# Two zones in a spherical-cap pit: shadowing with re-emission

I want the deposition rate in a pit of mouth radius $a$ and depth $H$, relative to the flat surface around it, for a highly reactive metal precursor. The claim to be shown is

$$G\equiv\frac{\text{rate on the pit wall}}{\text{rate on the flat surface}}=\frac{1}{1+sH^2/a^2},$$

with the same value at every point of the wall. One wall zone would build uniformity in by hand. Two zones can disagree, so two is the smallest number that can show it.

## Premises and conventions

- The wall is part of a sphere of radius $R$, and the mouth is a flat circle. The surrounding surface lies in the mouth plane.
- Molecules fly straight inside the pit, without gas-phase collisions. The incoming flux is steady and isotropic: $J_0$ molecules per area and time cross the mouth plane, distributed as $J_0\cos\theta/\pi$ per solid angle.
- At each impact a molecule sticks with the same probability $s$, where $0<s\le1$. Otherwise it leaves at the point of impact with a cosine distribution that keeps no memory of its arrival.
- Stuck molecules stay where they are, and each adds the same film volume.
- Rates are growth velocities along the local surface normal, so fluxes are counted per true wall area. The result is the instantaneous rate for the given shape.

The flat surface cannot see the pit wall, which lies below its plane. It therefore receives $J_0$ and captures $sJ_0$. The wall receives $J$ and captures $sJ$, so $G=J/J_0$.

## Geometry: why a sphere is special

The mouth circle fixes the radius by $a^2=H(2R-H)$, hence

$$R=\frac{a^2+H^2}{2H}.$$

Take two wall points a distance $d$ apart. The chord between them makes the same angle $\theta$ with both inward normals, and $d=2R\cos\theta$. Of the molecules emitted diffusely at one point, the fraction arriving per unit area at the other is

$$K=\frac{\cos\theta\cos\theta}{\pi d^2}=\frac{1}{4\pi R^2}.$$

The positions have dropped out. Every emitter on the sphere feeds every point of the sphere equally.

A slice of the sphere of height $h$, measured along the pit axis, has area $2\pi Rh$. I cut the wall at height $h_1$ above the lowest point. The lower zone 1 and the upper zone 2 cover these fractions of the full sphere:

$$f_1=\frac{h_1}{2R},\qquad f_2=\frac{H-h_1}{2R},\qquad f=f_1+f_2=\frac{H}{2R}=\frac{H^2}{a^2+H^2}.$$

Since $K$ is constant, $f_j$ is also the fraction of diffuse emission from any wall point that lands in zone $j$. The remaining fraction $1-f=a^2/(a^2+H^2)$ leaves through the mouth.

## Direct flux

Seen from a wall point, the mouth covers the same directions as the missing part of the sphere behind it. The intensity along a ray does not change in collisionless flight. I can therefore replace the mouth by that missing part, emitting $J_0$ per area diffusely. Its area is $(1-f)4\pi R^2$, and multiplication by $J_0K$ gives

$$J_{\text{dir}}=J_0(1-f)=J_0\frac{a^2}{a^2+H^2}$$

at every wall point.

I check this without the replacement, by integrating over the mouth itself. At the lowest point,

$$\frac{J_{\text{dir}}}{J_0}=\int_0^a\frac{2rH^2}{(r^2+H^2)^2}\,dr=\frac{a^2}{a^2+H^2}.$$

For a point on the cut between the zones, let $\rho^2=h_1(2R-h_1)$ and $g=H-h_1$. The integral is then

$$\frac{J_{\text{dir}}}{J_0}=\int_0^a\!\!\int_0^{2\pi}\frac{g\,[\,g(R-h_1)+\rho(\rho-r\cos\varphi)\,]}{\pi R\,(r^2+\rho^2-2r\rho\cos\varphi+g^2)^2}\,r\,d\varphi\,dr.$$

I take a model pit with $a=$ 50 nm, $H=$ 40 nm and $h_1=$ 15 nm. Numerical integration at the cut gives 0.60976, and $a^2/(a^2+H^2)$ gives 0.60976. The direct flux agrees between these two places, as the sphere argument demands.

## The two-zone model

Let $J_1$ and $J_2$ be the mean total impact fluxes on the zones. Zone $j$ re-emits $(1-s)A_jJ_j$ molecules per time, where $A_j=4\pi R^2f_j$. Multiplication by $K$ gives the contribution $(1-s)f_jJ_j$ to the flux at any wall point. Thus

$$J_1=J_0(1-f)+(1-s)(f_1J_1+f_2J_2),$$
$$J_2=J_0(1-f)+(1-s)(f_1J_1+f_2J_2).$$

No uniformity inside a zone was assumed: because $K$ is constant, the total emission of a zone is all that enters.

The two right-hand sides are identical, so $J_1=J_2=J$. What remains is one linear equation,

$$J\,[1-(1-s)f]=J_0(1-f).$$

With $1-f=a^2/(a^2+H^2)$ this becomes

$$\frac{J}{J_0}=\frac{a^2}{a^2+H^2-(1-s)H^2}=\frac{a^2}{a^2+sH^2}=\frac{1}{1+sH^2/a^2}.$$

The cut height $h_1$ has disappeared.

At every depth $H>0$, the curve for a smaller sticking probability lies higher. The figure shows $G$ against $H/a$, with $s$ held fixed along each curve, and the vertical line marks the model pit at $H/a=$ 0.8. The lowest curve, $s=1$, is the direct flux alone, so the height of any other curve above it is the contribution of re-emission.

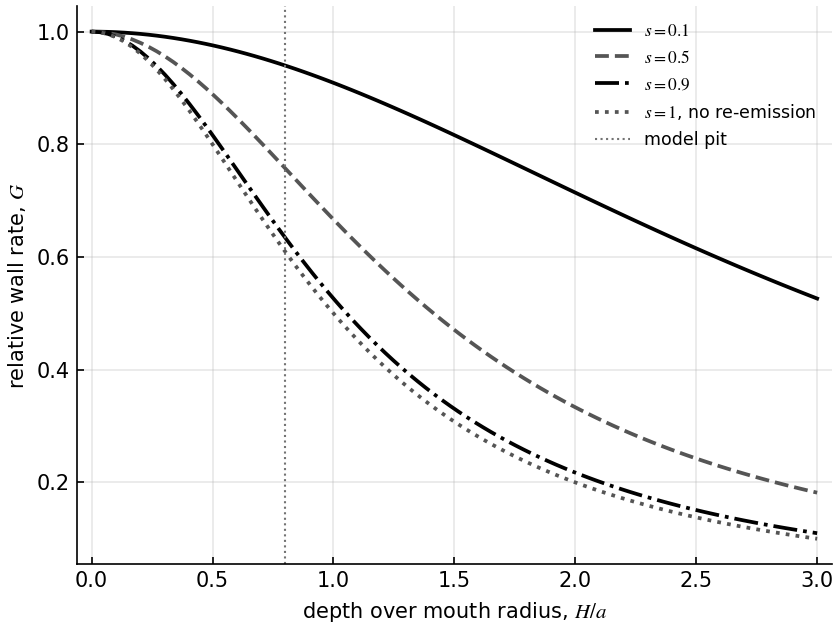

The exchange matrix shows the same thing in terms of modes:

$$M=\begin{pmatrix}f_1&f_2\\ f_1&f_2\end{pmatrix},\qquad M\begin{pmatrix}1\\1\end{pmatrix}=f\begin{pmatrix}1\\1\end{pmatrix},\qquad M\begin{pmatrix}f_2\\-f_1\end{pmatrix}=\begin{pmatrix}0\\0\end{pmatrix}.$$

The uniform mode returns to the wall with weight $f$. The contrast mode carries no net emission and is erased in a single flight.

## Numbers

For the precursor I use an assumed sticking probability $s=$ 0.9. The sphere radius is 51.2 nm, and the zone fractions are $f_1=$ 0.1463 and $f_2=$ 0.2439, with sum $f=$ 0.3902. In units of $J_0$ the equations read

$$0.98537\,J_1-0.024390\,J_2=0.60976,$$
$$-0.014634\,J_1+0.97561\,J_2=0.60976.$$

I solve this system by matrix inversion and set it beside the general formula. The first row uses a second assumed sticking probability, and the last row is the limit without re-emission.

| $s$ | $J_1/J_0$, two zones | $J_2/J_0$, two zones | $1/(1+sH^2/a^2)$ |
|---|---|---|---|
| 0.8 | 0.66138 | 0.66138 | 0.66138 |
| 0.9 | 0.63452 | 0.63452 | 0.63452 |
| 1 | 0.60976 | 0.60976 | 0.60976 |

If the flat film grows at 0.1 nm/s, the pit wall of this model initially grows at 0.0635 nm/s for $s=$ 0.9.

## Comparison with the general statement

Now I drop the zones. Let $J(\mathbf r)$ be any integrable flux distribution on the wall $W$. The balance at the point $\mathbf r$ is

$$J(\mathbf r)=J_0(1-f)+\frac{1-s}{4\pi R^2}\int_W J(\mathbf r')\,dA'.$$

The right-hand side does not depend on $\mathbf r$, so every solution is constant. The wall area is $4\pi R^2f$, and inserting a constant $J$ gives

$$J=J_0(1-f)+(1-s)fJ.$$

This is the equation that the two zones gave. The two-zone model is therefore no approximation to the continuous wall under these premises: it has the same flux at every point, wherever the cut is placed.

## What re-emission adds when $s$ is near 1

Write $q=(1-s)f$. This is the probability that a molecule striking the wall fails to stick and then strikes the wall again. Since $q<1$, the solution can be expanded by number of flights:

$$G=\frac{1-f}{1-q}=(1-f)(1+q+q^2+\dots).$$

The factor $1-f$ is pure shadowing, and $1/(1-q)$ is the full re-emission correction. For $s=$ 0.9 I get $q=$ 0.03902 and a correction factor of 1.0406.

Keeping one re-emission flight gives $G_1=(1-f)(1+q)$. Because $(1+q)(1-q)=1-q^2$,

$$\frac{G-G_1}{G}=q^2,$$

which is 0.00152 here.

The sensitivity at perfect sticking follows by differentiation:

$$\left.\frac{dG}{ds}\right|_{s=1}=-\frac{a^2H^2}{(a^2+H^2)^2}=-f(1-f)=-\frac14+\left(f-\frac12\right)^2.$$

Its magnitude is largest at $f=1/2$, which means $H=a$. So a small departure from $s=1$ changes $G$ most in a hemispherical pit, where the slope is $-1/4$. As $H/a\to0$ the wall catches a vanishing share of the re-emitted molecules ($f\to0$). As $H/a\to\infty$ the direct flux itself tends to zero ($1-f\to0$).

## Closing the molecule balance

The mouth admits $\pi a^2J_0$ molecules per time, and the wall area is $\pi(a^2+H^2)$. The fraction of entering molecules that ends up in the film is

$$P_{\text{film}}=\frac{s\,\pi(a^2+H^2)\,J}{\pi a^2J_0}=\frac{s(1+H^2/a^2)}{1+sH^2/a^2}.$$

The wall re-emits $(1-s)\pi(a^2+H^2)J$ per time, and the share $1-f$ of this escapes. The escaping fraction is therefore

$$P_{\text{out}}=(1-s)G=\frac{1-s}{1+sH^2/a^2}.$$

The numerators add to $1+sH^2/a^2$, so $P_{\text{film}}+P_{\text{out}}=1$. For $s=$ 0.9 the two fractions are 0.9365 and 0.06345.

This also separates two meanings of "less deposition". Per wall area the pit receives the factor $G<1$. Per mouth area it captures $P_{\text{film}}/s=(1+H^2/a^2)/(1+sH^2/a^2)$ times as much as the flat surface, which exceeds 1 for $s<1$ and equals 1 for $s=1$. The film in the pit is thinner because the captured molecules are spread over a larger area, and re-emission recovers part of that loss by giving molecules further chances to stick.